# Scharfetter-Gummel flux on one mesh edge

## 1. Premises and conventions

- One dimension. Nodes $x_i < x_{i+1}$, edge length $h = x_{i+1}-x_i$.
- $q>0$ is the elementary charge. $J$ is the electron contribution to the conventional current density, counted positive along $+x$.
- $\psi$ is the electrostatic potential, so the field is $E=-d\psi/dx$. The thermal voltage is $V_T = kT/q$.
- The material is homogeneous, the temperature uniform, and the carriers obey Boltzmann statistics. The Einstein relation then reads $D=\mu V_T$.
- On the edge, $J$, $\mu$ and $E$ are constant. Hence $D$ is constant and $\psi$ is linear in $x$.
- The nodal densities $n_i$, $n_{i+1}$ and potentials $\psi_i$, $\psi_{i+1}$ are given.

The drift-diffusion law is

$$J = q\mu nE + qD\frac{dn}{dx}.$$

**Claim.** With

$$d=\frac{\psi_{i+1}-\psi_i}{V_T},\qquad B(x)=\frac{x}{e^x-1},\qquad B(0)=1,$$

the current density on the edge is

$$\boxed{J=\frac{qD}{h}\left[B(d)\,n_{i+1}-B(-d)\,n_i\right]}$$

## 2. Derivation

**Step 1: scale the equation.** Let $s=(x-x_i)/h$, so $0\le s\le 1$. Linearity of $\psi$ gives $d\psi/dx=V_T d/h$. Insert this and $\mu=D/V_T$:

$$J=\frac{qD}{h}\left(\frac{dn}{ds}-d\,n\right).$$

Define $j=Jh/(qD)$, which has the dimension of a density. Then

$$\frac{dn}{ds}-d\,n=j,\qquad j\ \text{constant}.$$

**Step 2: integrating factor.** Multiply by $e^{-ds}$ (the exponent is the product of $d$ and $s$). The product rule gives

$$\frac{d}{ds}\left(n\,e^{-ds}\right)=j\,e^{-ds}.$$

**Step 3: integrate from node to node.** For $d\neq0$,

$$n_{i+1}e^{-d}-n_i=j\int_0^1e^{-ds}\,ds=j\,\frac{1-e^{-d}}{d}.$$

**Step 4: solve for $j$.** The integral is positive, so division is allowed:

$$j=\frac{d\,e^{-d}}{1-e^{-d}}\,n_{i+1}-\frac{d}{1-e^{-d}}\,n_i.$$

Multiply numerator and denominator of the first coefficient by $e^d$. It becomes $d/(e^d-1)=B(d)$. The second coefficient is

$$\frac{d}{1-e^{-d}}=\frac{-d}{e^{-d}-1}=B(-d).$$

**Step 5: the case $d=0$.** The equation is $dn/ds=j$, so $j=n_{i+1}-n_i$. Since $B(x)\to1$ for $x\to0$, the value $B(0)=1$ makes the formula continuous and correct there. Multiplication by $qD/h$ proves the claim. $\square$

**Density inside the edge.** For $d\ne0$ the general solution of the equation in Step 1 is a constant plus a multiple of $e^{ds}$. The nodal values fix both constants:

$$n(s)=n_i+(n_{i+1}-n_i)\,\frac{e^{ds}-1}{e^d-1}.$$

The fraction rises monotonically from 0 to 1. The density therefore runs monotonically between its nodal values.

## 3. Consequences

**Identities.** From the definition,

$$B(-x)=e^xB(x)=B(x)+x.$$

For $x\ne0$, $x$ and $e^x-1$ have the same sign. Hence $B(x)>0$ for every real $x$.

**Zero current.** $J=0$ gives $n_{i+1}=n_i\,B(-d)/B(d)=n_i e^d$, the Boltzmann relation between the nodes.

**Strong drift.** The second identity turns the flux into

$$j=B(d)\,(n_{i+1}-n_i)-d\,n_i.$$

For $d\to+\infty$ at fixed densities, $B(d)\to0$ and $j+d\,n_i\to0$. Electrons drift towards higher $\psi$, so node $i$ is upstream: the flux takes the upstream density. Exchanging the nodes gives $j+d\,n_{i+1}\to0$ for $d\to-\infty$.

**Weak drift.** With $B(\pm d)=1\mp d/2+d^2/12+O(d^3)$,

$$j=(n_{i+1}-n_i)-d\,\frac{n_i+n_{i+1}}2+\frac{d^2}{12}(n_{i+1}-n_i)+O(d^3).$$

The first two terms are the central-difference flux

$$j_c=\left(1-\frac d2\right)n_{i+1}-\left(1+\frac d2\right)n_i.$$

## 4. Several edges

Take $M$ equal edges with the same $D$ and $d$, in steady state and without net recombination. Continuity then requires the same $j$ on every edge. Equating the fluxes on the two sides of an inner node gives

$$n_i=\frac{B(-d)\,n_{i-1}+B(d)\,n_{i+1}}{B(-d)+B(d)}.$$

The weights are positive and sum to one, so $n_i$ lies between its neighbours or equals both. The central flux gives instead

$$n_i=\frac12\left(1+\frac d2\right)n_{i-1}+\frac12\left(1-\frac d2\right)n_{i+1},$$

where one weight is negative if $|d|>2$.

**The nodal values carry no discretisation error under these premises.** Proof:

1. The flux formula is equivalent to $n_{i+1}=e^dn_i+j/B(d)$.
2. Starting from fixed $n_0$ and applying this $M$ times, $n_M$ is an affine function of $j$ with positive slope. Given $n_0$ and $n_M$, there is one solution $j$, and it fixes all inner densities.
3. The solution of the differential equation has constant $J$ and, by Section 2, obeys the flux formula on each edge. It therefore supplies that one discrete solution. $\square$

## 5. Illustration: base with a built-in field

**Model.** Consider the neutral base of a model npn silicon transistor, from $x=0$ (emitter side) to $x=W$ (collector side). The acceptor density falls exponentially:

$$N_A(x)=N_A(0)\,e^{-\eta x/W},\qquad \eta=\ln\frac{N_A(0)}{N_A(W)}.$$

Premises: hole density $p=N_A$, zero hole current, no net recombination, and the premises of Section 1 throughout the base.

**Field.** Zero hole current means $q\mu_p pE-qD_p\,dp/dx=0$. With $D_p=\mu_pV_T$,

$$E=V_T\frac{d\ln N_A}{dx}=-\frac{V_T\eta}{W}.$$

The field is constant and points towards the emitter. It drives electrons towards the collector.

**Data.**

- Given: $T$ = 300 K, $W$ = 100 nm, $N_A(0)$ = 10¹⁸ cm⁻³, $N_A(W)$ = 10¹⁶ cm⁻³.
- Assumed: electron mobility 300 cm²/(V s), injected density $n_0$ = 10¹⁴ cm⁻³ at $x=0$, and $n_2=0$ at $x=W$.

**Mesh.** Two edges, $h=W/2$ and $d=\eta/2$. The data give:

- $V_T$ = 25.9 mV and $D$ = 7.76 cm²/s
- $|E|$ = 11.9 kV/cm
- $d$ = 2.30, $B(d)$ = 0.256, $B(-d)$ = 2.56

**Middle node.** Section 4 with $n_2=0$ gives

$$n_1=\frac{B(-d)}{B(-d)+B(d)}\,n_0=\frac{n_0}{1+e^{-d}},$$

which is 9.09 × 10¹³ cm⁻³.

**Current.** The second edge gives

$$J=-\frac{qD}{h}\,B(-d)\,n_1,$$

which is −57.8 A/cm². The minus sign states that electrons move along $+x$.

**Check with one edge.** Treating the whole base as a single edge gives $J=-(qD/W)\,B(-\eta)\,n_0$, the same value. Without the field, at equal $n_0$ and $D$, the current density would be $-qDn_0/W$. In this model the built-in field thus multiplies the current by $B(-\eta)$ = 4.65.

**Central differences on the same mesh.** Here $d>2$, and

$$n_{1,c}=\frac12\left(1+\frac d2\right)n_0,$$

which is 1.08 × 10¹⁴ cm⁻³. This exceeds $n_0$, although the solution of the differential equation falls monotonically from $n_0$ to zero. The central current density, $-(qD/h)(1+d/2)\,n_{1,c}$, differs from the Scharfetter-Gummel value by 0.51 percent. On this mesh a small error in the current accompanies a density profile with a false maximum.

The calculation of the middle node by the two schemes is plotted here against the solution of the differential equation, for $\eta$ = 4.61 and $n_2=0$. The Scharfetter-Gummel nodes lie on the falling curve, at $n_1/n_0$ = 0.909 in the middle. The central-difference value, 1.08, lies above the line of the injected density.

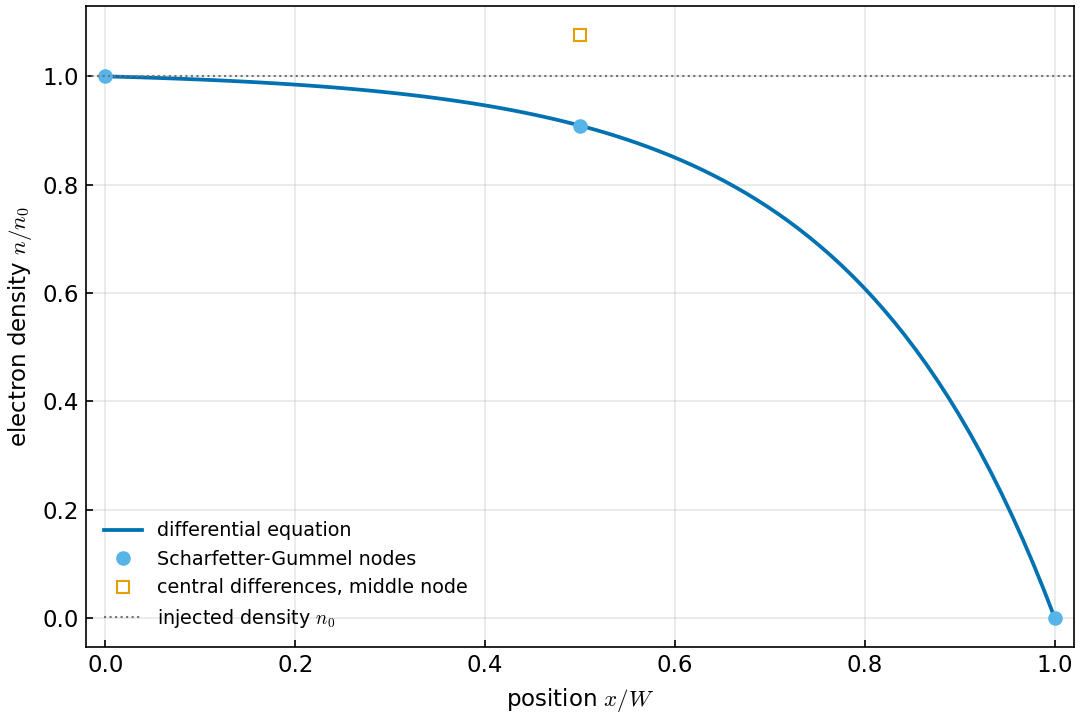

